A ferritic iron foil, 100 µm thick, has been loaded with carbon through its surfaces, and the carbon must now be evened out. The faces are sealed and the foil is held at a uniform temperature near 700 K, where the diffusivity is taken as $D=1.0\times10^{-12}\ \mathrm{m^2/s}$. The furnace is free for 30 minutes. By then, the deviation from the mean concentration must be nowhere larger than 5% of its starting amplitude.

**Should the carbon be loaded through one face or through both, and how well must the two faces match?**

Idealise each option as one cosine, $X_n=\cos(n\pi x/L)$, where $x$ is the depth and $L$ the thickness. One-sided loading is $n=1$: rich at one face, poor at the other. Two-sided loading is $n=2$: rich at both faces, poor in the middle. The figure shows the squares of these patterns and of their slopes, so the signs are gone.

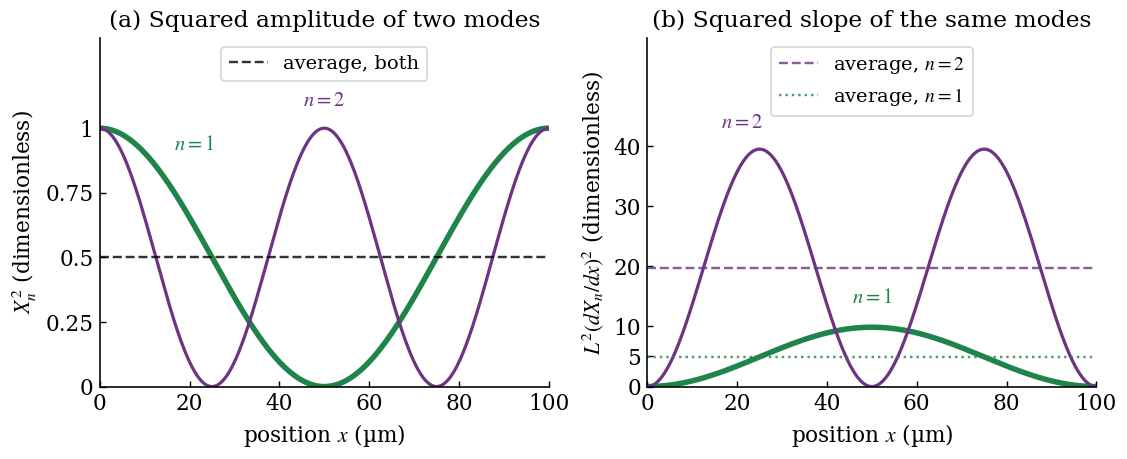

**From picture to decay rate**

Carbon flows down the slopes of a pattern, from rich regions to poor ones, and so evens it out. With sealed faces, the mean squared deviation falls at a rate of $2D$ times the mean squared slope. For a pattern that keeps its shape while shrinking as $e^{-\lambda t}$, this gives

$$\lambda_n=\frac{D}{L^2}\,\frac{\text{average in (b)}}{\text{average in (a)}}.$$

The averages matter, not the values at one point. Follow the purple curves at mid-plane: the deviation in (a) is at full height, while the squared slope in (b) touches zero. The mid-plane nevertheless fades in step with the rest, because carbon flows in down the steep flanks on either side.

Now read the horizontal lines. Both patterns share one line in (a), so the whole contest is decided in (b). Take the height of each pattern's own line there, divide by the shared height in (a), and use $L^2/D=10\,000$ s. To the precision of the axes, the decay times $1/\lambda_n$ are 1000 s for one-sided loading and 250 s for two-sided loading.

**The choice**

Falling to 5% takes $\ln 20\approx3.0$ decay times:

- one face: about 3000 s, or 50 minutes, which is too slow;
- both faces: about 750 s, or 12.5 minutes, which fits.

Choose two-sided loading. The same amount of unevenness, measured by its mean square, disappears four times faster because it is folded into steeper slopes.

**The margin**

No two faces load identically. Write the starting deviation as $a(X_2+fX_1)$, so that the faces begin with excesses $a(1+f)$ and $a(1-f)$. The mismatch $f$ brings back a little of the slow green pattern. After 1800 s, the largest deviation, at the richer face, is

$$a\left(e^{-7.2}+f\,e^{-1.8}\right)\approx a\,(0.0007+0.165f).$$

The 5% limit is reached at $f\approx0.30$. Spending all of that would leave nothing for an error in $D$, so specify $f\le0.10$: face excesses within 10% of their common average. The final deviation is then at most about 1.7% of $a$, roughly a factor of three inside the requirement. Nearly all of this remainder belongs to the mismatch, although it started ten times smaller than the intended pattern.

This reserve also covers a slower diffusivity. If $D$ is 40% lower than assumed, the exponents shrink to 4.32 and 1.08, and the remainder is $0.013+0.034=0.047$, still just inside the limit. With a rough activation energy of 0.87 eV, a foil 20 K too cold loses about 35% of its diffusivity, so it passes as well.

**Specification:** load both faces, match their excesses to within 10% of their average, and anneal for 30 minutes at no more than 20 K below 700 K. The margin assumes that the carbon stays dissolved and that the faces do not leak; sharper surface layers would add higher cosines, which decay faster still.